# How far do microwaves reach into a hydrogen–methane plasma when one condition changes?

**Lecturer:** A hydrogen–methane plasma at 10 kPa is driven at 2.45 GHz. A plane wave enters it from one side, and its field amplitude falls by a factor $e$ over the skin depth $\delta$. I change one condition at a time: electron density, pressure, frequency, gas temperature. For each change, give me the sign and size of the response of $\delta$, first by reasoning and then by calculation.

**Student:** Then I need a model before I commit to anything.

**Lecturer:** Take a uniform, unmagnetised plasma with cold electrons, immobile ions and a collision frequency $\nu$ for momentum transfer that doesn't depend on electron energy. Fields vary as $e^{i(kz-\omega t)}$ and are transverse. The electron velocity $v$ obeys

$$m\dot v=-eE-m\nu v \quad\Rightarrow\quad v=-\frac{eE}{m(\nu-i\omega)} .$$

The current $-nev$ gives the conductivity $\sigma=ne^2/[m(\nu-i\omega)]$. With $\omega_{pe}^2=ne^2/(\varepsilon_0 m)$, the relative permittivity is

$$\varepsilon=1+\frac{i\sigma}{\varepsilon_0\omega}=1-\frac{\omega_{pe}^2}{\omega(\omega+i\nu)},\qquad k^2c^2=\omega^2\varepsilon .$$

**Student:** So the cutoff is where $\varepsilon=0$, at $n_c=\varepsilon_0 m\omega^2/e^2$. Below that density the wave travels, above it the wave dies.

**Lecturer:** That holds for $\nu=0$. Define $X=n/n_c=\omega_{pe}^2/\omega^2$ and $u=\nu/\omega$, and separate the parts:

$$\varepsilon=1-\frac{X}{1+iu}=1-\frac{X}{1+u^2}+i\,\frac{Xu}{1+u^2}.$$

With collisions the real part vanishes at $n=n_c(1+u^2)$, but the imaginary part stays positive. The wave is therefore damped on both sides of that density, and the sharp boundary is gone.

**Student:** Then what is the skin depth?

**Lecturer:** It is $\delta=1/\mathrm{Im}\,k$, on the root with $\mathrm{Im}\,k>0$:

$$\delta=\frac{c}{\omega\kappa},\qquad \kappa=\mathrm{Im}\sqrt{\varepsilon}=\sqrt{\frac{|\varepsilon|-\mathrm{Re}\,\varepsilon}{2}} .$$

I'll call this the full formula.

## The two limits and what lies between

**Student:** I know two shorter ones: $c/\omega_{pe}$ without collisions, and the metal formula with many collisions. Can't I pick one?

**Lecturer:** Derive both and see what they demand. Suppose the electron term in $\varepsilon$ dominates the 1. Its magnitude is $X/s$ with $s=\sqrt{1+u^2}$, so the premise is $X\gg s$. Then

$$k\approx\frac{\omega_{pe}}{c}\,\frac{i}{\sqrt{1+iu}} .$$

Write $1+iu=s\,e^{i\theta}$, so that $\cos\theta=1/s$ and $\cos^2(\theta/2)=(1+1/s)/2$. The imaginary part of $k$ is $(\omega_{pe}/c)\cos(\theta/2)/\sqrt s$, which gives

$$\delta\approx\frac{c}{\omega_{pe}}\,g,\qquad g=s\sqrt{\frac{2}{1+s}} .$$

I'll call this the dense-plasma formula.

**Student:** For $u\to0$, $s\to1$ and $g\to1$, so $\delta=c/\omega_{pe}$. For $u\gg1$, $s\approx u$ and $g\approx\sqrt{2u}$, so

$$\delta\approx\frac{c}{\omega_{pe}}\sqrt{\frac{2\nu}{\omega}}=\sqrt{\frac{2}{\omega\mu_0\sigma_{dc}}},\qquad \sigma_{dc}=\frac{ne^2}{m\nu}.$$

Both are there. And "well above cutoff" means $n\gg n_c$.

**Lecturer:** In the first limit, yes. In the second, $X\gg s$ reads $n\gg n_c\,\nu/\omega$, which asks for more than $n\gg n_c$. Now find out where our plasma sits. I take an assumed gas temperature of 3000 K, an assumed rate coefficient for momentum transfer of 10⁻⁷ $\mathrm{cm^3/s}$ for the gas mixture, and an assumed electron density of 10¹⁸ $\mathrm{m^{-3}}$. All depths that follow belong to this model.

**Student:** The ideal gas law gives $N=p/(k_BT)=$ 2.41 × 10²³ $\mathrm{m^{-3}}$. Multiplying by the rate coefficient gives $\nu=$ 2.41 × 10¹⁰ $\mathrm{s^{-1}}$, while $\omega=$ 1.54 × 10¹⁰ $\mathrm{s^{-1}}$. So $u=$ 1.57. That's neither limit!

**Lecturer:** Hence the formula in between. Continue with the density.

**Student:** $n_c=$ 7.45 × 10¹⁶ $\mathrm{m^{-3}}$, so $X=$ 13.4 and $s=$ 1.86. The real part of $\varepsilon$ vanishes at 2.58 × 10¹⁷ $\mathrm{m^{-3}}$, and our density lies above that. The depths are:

- collisionless limit: 5.31 mm
- collisional limit: 9.41 mm
- dense-plasma formula: 8.27 mm
- full formula: 8.88 mm

Why does the full formula give more than the dense-plasma one?

**Lecturer:** Because of the 1 we dropped. Put $\varepsilon=\chi+1$ with $\chi=-X/(1+iu)$ and expand: $\sqrt{\chi+1}\approx\sqrt\chi+1/(2\sqrt\chi)$. The imaginary parts of the two terms are

$$\sqrt{\frac{X}{s}}\cos\frac{\theta}{2}\qquad\text{and}\qquad-\frac12\sqrt{\frac{s}{X}}\cos\frac{\theta}{2}.$$

Their ratio is $-s/(2X)$. To first order in $s/X$,

$$\delta\approx\frac{c}{\omega_{pe}}\,g\left(1+\frac{s}{2X}\right).$$

The 1 represents the displacement current of the vacuum, and it lengthens the depth. Keep that bracket in mind, because it will tell you in which direction the dense-plasma formula errs.

## Change 1: twice the electron density

**Lecturer:** Double $n$ and hold $\nu$ and $\omega$. Reason first.

**Student:** More electrons carry more screening current, so the depth falls. Since $\omega_{pe}\propto\sqrt n$ and $g$ doesn't contain $n$, the factor is $1/\sqrt2$. Done.

**Lecturer:** Does the bracket change?

**Student:** $X$ doubles, so $s/(2X)$ is halved. The bracket shrinks too, and the depth should fall by slightly more than $1/\sqrt2$ says.

**Lecturer:** Calculate.

**Student:** The full formula gives 6.05 mm, a factor of 0.682, against $1/\sqrt2=$ 0.707. Sign and correction both come out as predicted.

## Change 2: twice the pressure

**Lecturer:** Back to the reference. Double the pressure at fixed gas temperature, electron density and frequency.

**Student:** Then $N$ and $\nu$ double. I'd have said more collisions mean more absorption, so the wave should die sooner.

**Lecturer:** What makes the field die in a dense plasma?

**Student:** The electron current. Its conductivity has magnitude $ne^2/(m\sqrt{\omega^2+\nu^2})$, which falls as $\nu$ rises. A weaker current screens less, so the depth grows. Fine, I reverse my sign. But I can bracket the size. The collisionless limit gives no change, the collisional one gives $\sqrt2$, and we sit between them. The factor must lie between 1 and $\sqrt2$.

**Lecturer:** Test that "must". Compute the local exponent of $g$ with respect to $u$.

**Student:** From $\ln g=\ln s-\tfrac12\ln(1+s)+\text{const}$ I get

$$\frac{d\ln g}{d\ln s}=1-\frac{s}{2(1+s)}=\frac{s+2}{2(s+1)},\qquad \frac{d\ln s}{d\ln u}=\frac{u^2}{s^2}=\frac{s^2-1}{s^2}.$$

The product is

$$\frac{d\ln g}{d\ln u}=\frac{(s-1)(s+2)}{2s^2}=\frac12+\frac{s-2}{2s^2}.$$

Oh. For $s>2$ it exceeds $\tfrac12$.

**Lecturer:** That is, for $u>\sqrt3$. It peaks at $s=4$ with the value $9/16$ and then returns to $\tfrac12$ from above. Two limiting exponents don't confine the exponent between them.

**Student:** Our $s$ starts at 1.86 and ends at 3.29, so we cross from just below $\tfrac12$ to above it. The dense-plasma factor is 1.44, already more than $\sqrt2=$ 1.41. And the bracket grows, because $s$ grows at fixed $X$. So the full factor should be larger still.

**Lecturer:** And is it?

**Student:** The full formula gives 13.5 mm, a factor of 1.53. My upper bound was wrong twice over.

## Change 3: another frequency

**Lecturer:** Reference again. Go down to 0.915 GHz with $n$ and $\nu$ held.

**Student:** This one is easy. $n_c\propto\omega^2$, so the critical density drops to 1.04 × 10¹⁶ $\mathrm{m^{-3}}$. The plasma is now much further above cutoff, so the wave is shut out more strongly and the depth shrinks.

**Lecturer:** Where does $\omega$ appear in $c/\omega_{pe}$?

**Student:** Nowhere. But $|\varepsilon|$ certainly grows.

**Lecturer:** It does, and $k^2=\omega^2\varepsilon/c^2$ has the factor $\omega^2$ in front. In a dense plasma this cancels the $1/\omega^2$ in $X$. What is left is $g(u)$.

**Student:** And $u=\nu/\omega$ rises, to 4.20. The exponent $(s-1)(s+2)/(2s^2)$ is positive for $s>1$, so $g$ rises and the depth *grows*. In time-domain words, electrons collide more often within one field period, and their current depends more on friction than on inertia.

**Lecturer:** Now the size, with the direction of the correction.

**Student:** The dense-plasma factor is 1.70. The bracket contains $s/X=\omega\sqrt{\omega^2+\nu^2}/\omega_{pe}^2$, which falls with $\omega$, so the full factor should be smaller than that. I get 14.4 mm, a factor of 1.62. It is smaller, as expected.

**Lecturer:** Then what happens when I go up to 9.8 GHz?

**Student:** By the same argument, the depth shrinks.

**Lecturer:** Check your premise first.

**Student:** $X\gg s$... now $X=$ 0.839 and $s=$ 1.07. The premise fails, so I can't use $g$ at all. The critical density has climbed to 1.19 × 10¹⁸ $\mathrm{m^{-3}}$, above our electron density. The real part of $\varepsilon$ is positive, and the wave travels with damping. The depth should be long.

**Lecturer:** What does the high-frequency limit say?

**Student:** For $\omega$ far above both $\omega_{pe}$ and $\nu$, $\varepsilon\approx1-X+iXu$ with both corrections small. So $\mathrm{Im}\sqrt\varepsilon\approx Xu/2$ and

$$\delta\approx\frac{2c\,\omega^2}{\omega_{pe}^2\,\nu}.$$

It rises as $\omega^2$. At the other end, for $\omega\to0$, the collisional limit falls as $\omega^{-1/2}$. So there is a minimum in between.

**Lecturer:** The full formula puts it at 4.32 GHz, with a depth of 7.83 mm. At 9.8 GHz?

**Student:** 19.7 mm, a factor of 2.22. So lowering the frequency lengthens the depth, and raising it this far lengthens it as well. Raising it just to the minimum shortens the depth, so for a higher frequency the sign depends on how far I go.

At which frequencies is the depth longer than at the reference of 2.45 GHz? The plot shows the full and the dense-plasma formula against frequency, with $n=$ 10¹⁸ $\mathrm{m^{-3}}$ and $\nu=$ 2.41 × 10¹⁰ $\mathrm{s^{-1}}$ held. The full curve lies above the reference depth at lower frequencies, dips below it around the minimum and then climbs above it again, whereas the dense-plasma curve keeps falling and misses the rise.

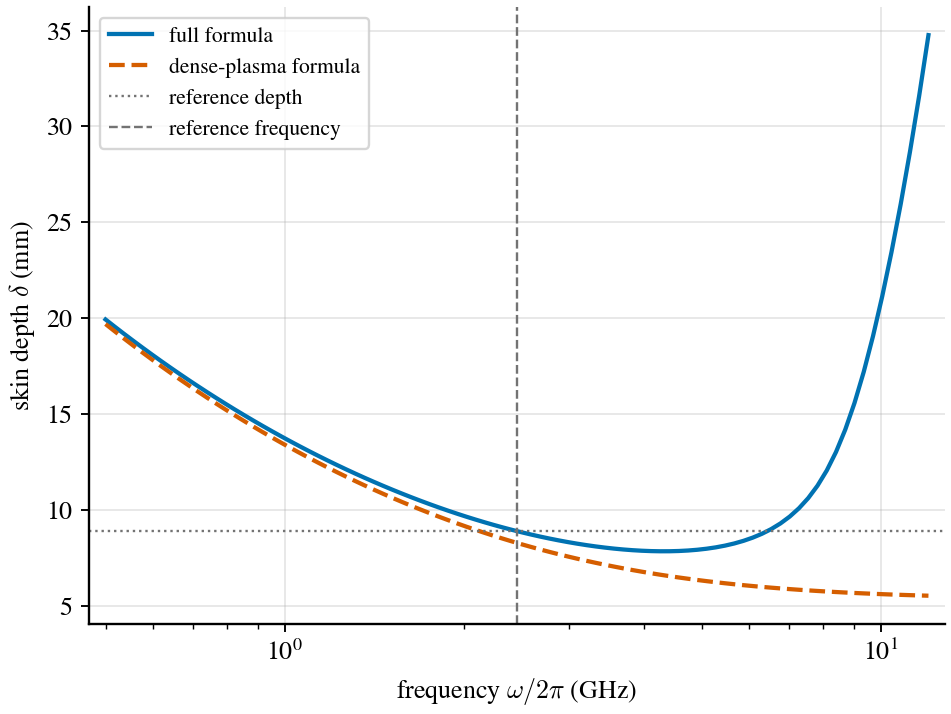

## Change 4: pressure again, but at fixed ionised fraction

**Student:** I have an objection to change 2. Why should the electron density stay put when the pressure doubles?

**Lecturer:** It was a condition of that question. Replace it: hold $n/N$ fixed, so that $n$ and $\nu$ both double.

**Student:** Then $\sigma_{dc}=ne^2/(m\nu)$ is unchanged. The collisional limit predicts no change, and the collisionless one predicts $1/\sqrt2$. I won't claim that the answer lies between them this time.

**Lecturer:** What do you claim?

**Student:** I multiply. Change 2 gave $g$ a factor of 1.44, and doubling $n$ contributes $1/\sqrt2$. The product is 1.02, slightly above 1. The bracket now holds $s/(2X)$, where $s$ grows by 1.77 and $X$ by 2. It shrinks a little and pulls the other way. I predict a small increase.

**Lecturer:** And the full formula?

**Student:** 8.99 mm, up by 1.2 percent. Two large effects nearly cancel, and the remainder lies outside the interval set by the two limits.

## Change 5: hotter gas at the same pressure

**Lecturer:** Last one. Raise the gas temperature from 3000 K to 4000 K, with pressure, electron density, frequency and rate coefficient held.

**Student:** Hotter molecules move faster, so they hit the electrons more often?

**Lecturer:** In this model $\nu$ is the rate coefficient times $N$. Which of the two changes?

**Student:** The rate coefficient is held, and $N=p/(k_BT)$ falls. So $\nu$ falls, the electron current gets stronger, and the depth shrinks. For the size I use the local exponent at the reference, 0.480. The estimate is $(T_1/T_2)$ to that power, a factor of 0.871.

**Lecturer:** And fully?

**Student:** 7.72 mm, a factor of 0.869.

## The answers side by side

**Lecturer:** Collect them. Each row starts from the reference depth of 8.88 mm.

| Change | Held fixed | New depth (mm) | Factor |
|---|---|---|---|
| $n$ doubled | $\nu,\ \omega$ | 6.05 | 0.682 |
| $p$ doubled | $n,\ \omega,\ T$ | 13.5 | 1.53 |
| frequency to 0.915 GHz | $n,\ \nu$ | 14.4 | 1.62 |
| frequency to 9.8 GHz | $n,\ \nu$ | 19.7 | 2.22 |
| $p$ doubled | $n/N,\ \omega,\ T$ | 8.99 | 1.01 |
| $T$ to 4000 K | $p,\ n,\ \omega$ | 7.72 | 0.869 |

**Student:** So the order of questions is this. Is $X\gg s$? If so, $\delta=(c/\omega_{pe})\,g(\nu/\omega)$ gives the sign: density shortens the depth, collisions lengthen it, and, unless $\nu\ll\omega$, a lower frequency lengthens it. If not, I go to the full formula, where the displacement current can reverse the effect of frequency.

**Lecturer:** And the limits $c/\omega_{pe}$ and $\sqrt{2/(\omega\mu_0\sigma_{dc})}$ each need a second condition besides $X\gg s$: $\nu\ll\omega$ for the first, $\nu\gg\omega$ for the second.